\section{Apparent activation energy of a Langmuir--Hinshelwood reaction}

\subsection{Model and question}

A model platinum contact film at 300 K is exposed to ethylene (A, 100 Pa) and hydrogen (B, 1000 Pa). Each adsorbs as an intact molecule on one site. All sites are equivalent, A and B compete for them, and products occupy none. Adsorption is in quasi-equilibrium, and the surface reaction has the rate per site $r=k\,\theta_A\theta_B$ with $k=\nu e^{-E/RT}$.

The adsorption enthalpies $H_A$, $H_B$ (negative when heat is released), the energy $E$ and the prefactor $\nu$ do not depend on temperature or coverage. The assumed values are $E=60$, $H_A=-60$ and $H_B=-30$ kJ/mol. The adsorption constants at 300 K are assumed to be $K_A=0.2$ and $K_B=0.001$ Pa$^{-1}$.

\textbf{Question.} How does the apparent activation energy respond to each of these changes, made one at a time from the state above?
\begin{enumerate}
\item The ethylene pressure is halved.
\item The hydrogen pressure is doubled.
\item The temperature is raised by 10 K.
\item $H_A$ is made more negative by 10 kJ/mol, with $K_A$ at 300 K held fixed.
\end{enumerate}

\subsection{The result to use}

With $x_i=K_ip_i$, competitive adsorption gives
\begin{equation}
\theta_i=\frac{x_i}{1+x_A+x_B},\qquad
\ln r=\ln k+\ln x_A+\ln x_B-2\ln(1+x_A+x_B).
\end{equation}
The apparent activation energy is defined at fixed pressures as $E_{\mathrm{app}}=RT^2(\partial\ln r/\partial T)_{p_A,p_B}$. The van 't Hoff relation $d\ln K_i/dT=H_i/RT^2$ turns the last logarithm into a coverage-weighted mean:
\begin{equation}
RT^2\frac{\partial}{\partial T}\ln(1+x_A+x_B)=\theta_AH_A+\theta_BH_B\equiv\bar h .
\end{equation}
Here $\bar h$ is the mean adsorption enthalpy per site, with vacant sites counted as zero. Collecting terms,
\begin{equation}
E_{\mathrm{app}}=E+H_A+H_B-2\bar h
=E+(1-2\theta_A)H_A+(1-2\theta_B)H_B .
\end{equation}

In the starting state $\theta_A=0.909$ and $\theta_B=0.0455$, so $\bar h=-55.9$ kJ/mol and $E_{\mathrm{app}}=81.8$ kJ/mol. The surface is ethylene-rich.

\subsection{Prediction by reasoning}

For changes 1 to 3, $E$, $H_A$ and $H_B$ stay fixed. It is enough to ask which way $\bar h$ moves: if it becomes less negative, $E_{\mathrm{app}}$ falls.

\textbf{1. Less ethylene.} Sites pass from ethylene to vacancies and hydrogen. Both have a less negative enthalpy than ethylene, so $\bar h$ rises and $E_{\mathrm{app}}$ falls.

\textbf{2. More hydrogen.} Raising $x_B$ lowers $\theta_A$ and the vacant fraction by the same factor. Hydrogen therefore displaces ethylene and vacancies in the ratio $x_A:1$. The displaced mixture has the mean enthalpy $x_AH_A/(1+x_A)=-57.1$ kJ/mol, which is more negative than $H_B$. Again $\bar h$ rises and $E_{\mathrm{app}}$ falls, although hydrogen adsorption itself releases heat.

\textbf{3. Higher temperature.} Since $d\theta_i/dT=\theta_i(H_i-\bar h)/RT^2$, heating removes the species whose enthalpy lies below the mean. Here that is ethylene, so $\bar h$ rises and $E_{\mathrm{app}}$ falls.

\textbf{4. Stronger heat release by ethylene.} The coverages at 300 K do not change. The weight $1-2\theta_A$ is negative because $\theta_A>1/2$, so a more negative $H_A$ raises $E_{\mathrm{app}}$. Heating now frees ethylene-covered sites more steeply.

For the sizes, differentiate $E_{\mathrm{app}}$:
\begin{equation}
\frac{\partial E_{\mathrm{app}}}{\partial\ln p_i}=-2\theta_i(H_i-\bar h),
\end{equation}
\begin{equation}
\frac{\partial E_{\mathrm{app}}}{\partial T}=-\frac{2}{RT^2}
\left[\theta_A(H_A-\bar h)^2+\theta_B(H_B-\bar h)^2+(1-\theta_A-\theta_B)\bar h^2\right].
\end{equation}
The bracket is a sum of non-negative terms, so within this model heating cannot raise $E_{\mathrm{app}}$. Multiplying the slopes at the starting state by $-\ln2$, $+\ln2$ and 10 K gives first-order estimates for changes 1 to 3. Change 4 is linear in $H_A$: its size is $(1-2\theta_A)$ times the change in $H_A$.

\subsection{Prediction by calculation}

For the full change, recompute the coverages and insert them in $E_{\mathrm{app}}$. In change 1, $x_A$ is halved; in change 2, $x_B$ is doubled. In change 3 both constants follow
\begin{equation}
K_i(T)=K_i(T_0)\exp\!\left[-\frac{H_i}{R}\left(\frac1T-\frac1{T_0}\right)\right],
\qquad T_0=300\ \mathrm{K}.
\end{equation}

\begin{center}
\begin{tabular}{lcccc}
\hline
Change & new $\theta_A$ & new $\theta_B$ & \multicolumn{2}{c}{$\Delta E_{\mathrm{app}}$ (kJ/mol)}\\
 & & & first order & full\\
\hline
1. $p_A$ halved & $0.833$ & $0.0833$ & $-5.16$ & $-6.82$\\
2. $p_B$ doubled & $0.870$ & $0.0870$ & $-1.63$ & $-2.25$\\
3. $T$ raised & $0.846$ & $0.0623$ & $-5.02$ & $-6.58$\\
4. $H_A$ more negative & $0.909$ & $0.0455$ & $+8.18$ & $+8.18$\\
\hline
\end{tabular}
\end{center}

All four signs agree with the reasoning. For changes 1 to 3 the full decrease is larger than the first-order estimate; for change 4 the two coincide. These energies belong to the model with its assumed parameters.

Every curve of $E_{\mathrm{app}}$ against temperature falls, and at $T_0=300$ K the curves for halved $p_A$ and doubled $p_B$ lie below that of the starting pressures and $H_A$, while the one for more negative $H_A$ lies above it. On further heating this last curve crosses the starting one, so the sign of change 4 depends on the temperature at which the curves are compared. Each changed curve differs from the starting one only in the quantity named, with $E=60$ kJ/mol, $H_B=-30$ kJ/mol and both adsorption constants at $T_0$ held fixed.

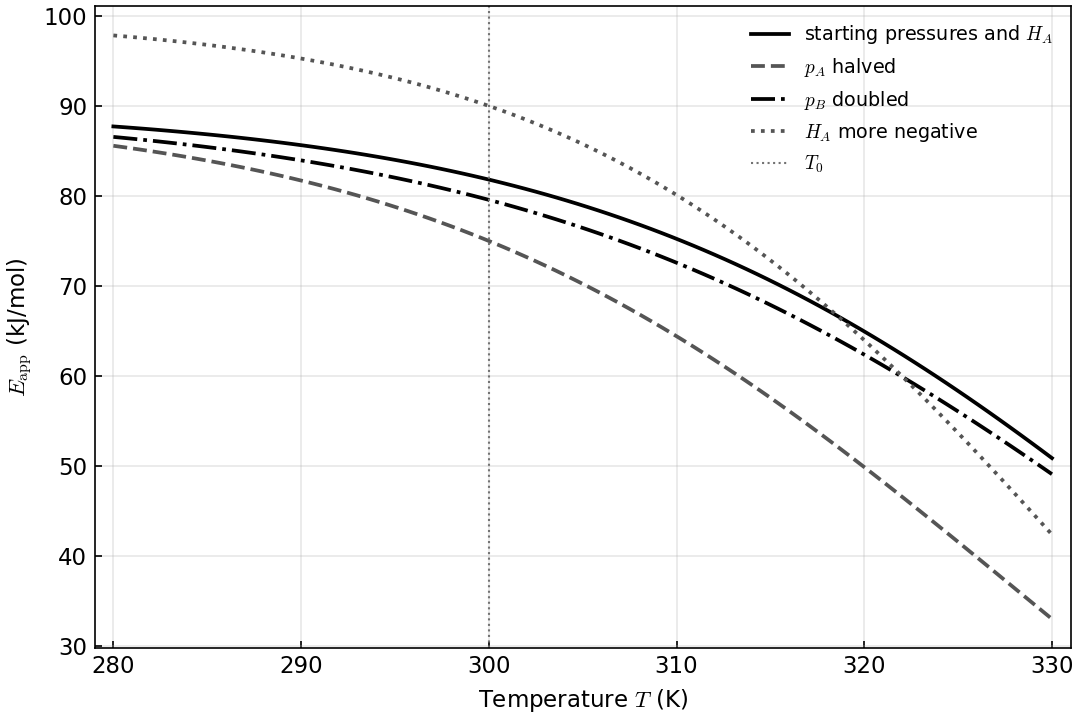

